# Circles and angles in the stereographic projection

## Statement

**Conventions.** A sphere of radius $R$ has its centre at the origin. The direction with polar angle $\alpha$ (from $+z$) and azimuth $\beta$ meets the sphere at one point. This point is projected from the south pole $(0,0,-R)$ onto the equatorial plane $z=0$. The south pole itself has no image. Angles in formulas are in radians.

**Conformal property.** The image lies at azimuth $\beta$ and distance

$$r=R\tan\frac{\alpha}{2}$$

from the origin. Lengths in the plane relative to lengths on the sphere have the scale

$$m=\frac12\sec^2\frac{\alpha}{2},$$

the same in every direction at a given point. Angles between curves are therefore preserved.

**Circle property.** A cone of half-angle $\rho$ has its axis at polar angle $\theta$ and azimuth $\phi$, with $0\le\theta$, $0<\rho$ and $\theta+\rho<\pi$. Its small circle on the sphere maps to a circle whose centre has azimuth $\phi$ and distance $d$ from the origin, and whose radius is $s$:

$$d=\frac{R\sin\theta}{\cos\theta+\cos\rho},\qquad s=\frac{R\sin\rho}{\cos\theta+\cos\rho}.$$

For a great circle, $\rho=\pi/2$ and $\theta<\pi/2$, these become $d=R\tan\theta$ and $s=R\sec\theta$.

**Inversion.** A measured circle determines its cone through

$$\theta=\arctan\frac{d+s}{R}+\arctan\frac{d-s}{R},\qquad
\rho=\arctan\frac{d+s}{R}-\arctan\frac{d-s}{R}.$$

**Errors.** With $A=1+\cos\theta\cos\rho$ and $B=\sin\theta\sin\rho$, small changes of $d$, $s$ and $R$ give, to first order,

$$\delta\theta=\frac{A\,\delta d-B\,\delta s}{R}-\sin\theta\cos\rho\,\frac{\delta R}{R},$$

$$\delta\rho=\frac{-B\,\delta d+A\,\delta s}{R}-\cos\theta\sin\rho\,\frac{\delta R}{R}.$$

## Problem: an aluminium grain

A stereogram shows one grain of an fcc aluminium wiring film, with the film normal along $+z$. Three $\langle100\rangle$ poles surround one $[111]$ axis and lie on a common cone about it. The following readings are made for the exercise and rounded as data are.

| Pole | $x$ / mm | $y$ / mm |
|---|---:|---:|
| $P_1$ | 21.1 | 64.9 |
| $P_2$ | −30.4 | −8.7 |
| $P_3$ | 53.9 | −30.2 |

The radius of the projected equator is $R=$ 100.0 mm, with standard error $\sigma_R=$ 0.2 mm. Each pole coordinate has standard error $\sigma=$ 0.2 mm. All seven errors are independent and have zero mean.

Find the tilt $\theta$ of $[111]$ from the film normal, its azimuth $\phi$ and the half-angle $\rho$ of the cone, with their standard errors.

## Proof of the projection laws

**Scale.** The line from the south pole through $R(\sin\alpha\cos\beta,\sin\alpha\sin\beta,\cos\alpha)$ reaches $z=0$ at distance

$$r=\frac{R\sin\alpha}{1+\cos\alpha}=R\tan\frac{\alpha}{2}.$$

A step $d\alpha$ along a meridian has length $R\,d\alpha$ on the sphere and $dr$ in the plane. A step $d\beta$ along a parallel has lengths $R\sin\alpha\,d\beta$ and $r\,d\beta$. The two scale factors are

$$\frac{1}{R}\frac{dr}{d\alpha}=\frac12\sec^2\frac{\alpha}{2},\qquad
\frac{r}{R\sin\alpha}=\frac{1}{1+\cos\alpha}=\frac12\sec^2\frac{\alpha}{2}.$$

They are equal, and the two steps are perpendicular both on the sphere and in the plane. The plane metric is thus $m^2$ times the sphere metric, which preserves angles. At $\alpha=0$ the same result follows by continuity.

**Circle.** Let $\mathbf X$ be an image point with $|\mathbf X|=r$, and let $\mathbf e=(\cos\phi,\sin\phi)$. The unit direction that belongs to $\mathbf X$ has the in-plane part $2R\mathbf X/(R^2+r^2)$ and the $z$ component $(R^2-r^2)/(R^2+r^2)$. It lies on the cone when its scalar product with the axis equals $\cos\rho$:

$$2R\sin\theta\,(\mathbf X\cdot\mathbf e)+(R^2-r^2)\cos\theta=(R^2+r^2)\cos\rho.$$

Put $k=\cos\theta+\cos\rho$, which is positive because $\theta+\rho<\pi$. Division by $k$ and completion of the square give

$$\left|\mathbf X-\frac{R\sin\theta}{k}\mathbf e\right|^2
=\frac{R^2\left[\sin^2\theta-(\cos^2\rho-\cos^2\theta)\right]}{k^2}
=\frac{R^2\sin^2\rho}{k^2}.$$

This is the stated circle. The steps can be reversed, so every point of the circle is an image of a point on the cone.

**Inversion.** The sum and difference of $d$ and $s$ are

$$\frac{d\pm s}{R}=\frac{\sin\theta\pm\sin\rho}{\cos\theta+\cos\rho}=\tan\frac{\theta\pm\rho}{2}.$$

Both half-angles lie between $-\pi/2$ and $\pi/2$, so the principal values of the arctangent apply. Adding and subtracting the half-angles gives $\theta$ and $\rho$.

## Solution

**Centre and radius.** Let $\mathbf C=(C_x,C_y)$ be the centre of the circle through the three poles. Subtracting $|\mathbf P_1-\mathbf C|^2=s^2$ from the equations for the other two poles removes $s$:

$$(\mathbf P_i-\mathbf P_1)\cdot\mathbf C=h_i,\qquad
h_i=\frac{|\mathbf P_i|^2-|\mathbf P_1|^2}{2},\qquad i=2,3.$$

With $D=(x_2-x_1)(y_3-y_1)-(x_3-x_1)(y_2-y_1)$, the solution is

$$C_x=\frac{h_2(y_3-y_1)-h_3(y_2-y_1)}{D},\qquad
C_y=\frac{(x_2-x_1)h_3-(x_3-x_1)h_2}{D}.$$

The readings give $C_x=$ 19.56 mm and $C_y=$ 11.16 mm. Hence $d=|\mathbf C|=$ 22.52 mm and $s=|\mathbf P_1-\mathbf C|=$ 53.76 mm.

**Cone.** Since $C_x>0$, the azimuth is $\phi=\arctan(C_y/C_x)$. The inversion formulas supply the other two parameters:

- tilt $\theta=$ 19.99°
- azimuth $\phi=$ 29.71°
- half-angle $\rho=$ 54.69°

**Position of the axis.** The image of $[111]$ lies at $R\tan(\theta/2)=$ 17.62 mm from the origin, whereas the centre of the drawn circle lies at 22.52 mm. The difference follows from

$$\tan\frac{\theta}{2}=\frac{\sin\theta}{1+\cos\theta}<\frac{\sin\theta}{\cos\rho+\cos\theta}\qquad(\theta>0).$$

Taking the drawn centre for the image of the axis would give a tilt of $2\arctan(d/R)=$ 25.38°.

The centre of the drawn circle lies farther from the origin than the image of the cone axis at every nonzero tilt, and the gap widens as the tilt grows. The figure shows both distances against $\theta$, with $R=$ 100.0 mm and the half-angle $\rho=$ 54.69° held fixed. The vertical line marks the tilt found for the grain.

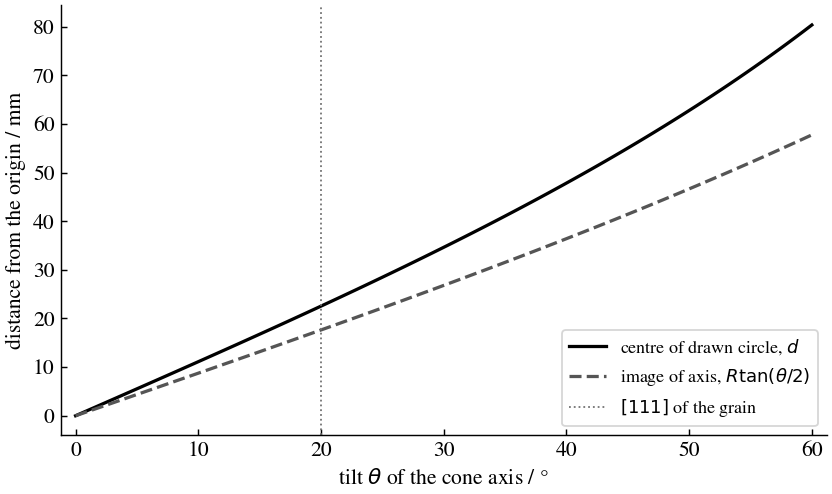

## Propagation of the errors

**From the circle to the cone.** Differentiating the arctangents with respect to $d$ and $s$ produces the factors $\cos^2[(\theta+\rho)/2]$ and $\cos^2[(\theta-\rho)/2]$. Their sum is $A$, and the second minus the first is $B$. This proves the terms in $\delta d$ and $\delta s$.

The angles depend on $R$ through $d/R$ and $s/R$, so

$$R\frac{\partial\theta}{\partial R}=-\frac{A\,d-B\,s}{R}
=-\frac{\sin\theta\,(1+\cos\theta\cos\rho-\sin^2\rho)}{\cos\theta+\cos\rho}
=-\sin\theta\cos\rho.$$

Exchanging $\theta$ and $\rho$ exchanges $d$ and $s$, which gives $R\,\partial\rho/\partial R=-\cos\theta\sin\rho$.

**From the poles to the circle.** Let $\mathbf n_i=(\mathbf P_i-\mathbf C)/s$. Differentiating $|\mathbf P_i-\mathbf C|^2=s^2$ gives

$$\mathbf n_i\cdot\delta\mathbf C+\delta s=\mathbf n_i\cdot\delta\mathbf P_i,\qquad i=1,2,3.$$

To first order, a displacement of a pole along the circle has no effect. Each right-hand side has variance $\sigma^2$, because $\mathbf n_i$ is a unit vector and the two coordinate errors are independent with equal variance.

Let $G$ be the matrix with rows $(n_{ix},n_{iy},1)$. It is invertible for three distinct points on a circle. The covariance matrix of $(C_x,C_y,s)$ is then

$$\sigma^2G^{-1}(G^{-1})^{T}=\sigma^2(G^TG)^{-1}.$$

**Combination.** The components of $\delta\mathbf C$ along and across $\mathbf e$ are $\delta d$ and $d\,\delta\phi$. The changes of $(\theta,\phi,\rho)$ caused by the poles are therefore $J\,(\delta C_x,\delta C_y,\delta s)^T/R$, with

$$J=\begin{pmatrix}
A\cos\phi & A\sin\phi & -B\\
-(R/d)\sin\phi & (R/d)\cos\phi & 0\\
-B\cos\phi & -B\sin\phi & A
\end{pmatrix}.$$

With $Q=J(G^TG)^{-1}J^T$, the variances are

$$\sigma_\theta^2=\frac{\sigma^2Q_{11}+\sigma_R^2\sin^2\theta\cos^2\rho}{R^2},\qquad
\sigma_\phi^2=\frac{\sigma^2Q_{22}}{R^2},$$

$$\sigma_\rho^2=\frac{\sigma^2Q_{33}+\sigma_R^2\cos^2\theta\sin^2\rho}{R^2}.$$

| Parameter | Value | Error from poles | Error from $R$ | Standard error |
|---|---:|---:|---:|---:|
| $\theta$ | 19.99° | 0.16° | 0.02° | 0.16° |
| $\phi$ | 29.71° | 0.39° | 0° | 0.39° |
| $\rho$ | 54.69° | 0.10° | 0.09° | 0.14° |

**Comparison with the cubic lattice.** The axes of a cubic lattice are orthogonal and equally long, so the angle between $[111]$ and $[100]$ is $\rho_0=\arccos(1/\sqrt3)=$ 54.74°. The inferred half-angle differs from $\rho_0$ by 0.05°, which is less than its standard error. The readings thus agree, within that error, with a cone of $\langle100\rangle$ directions about $[111]$.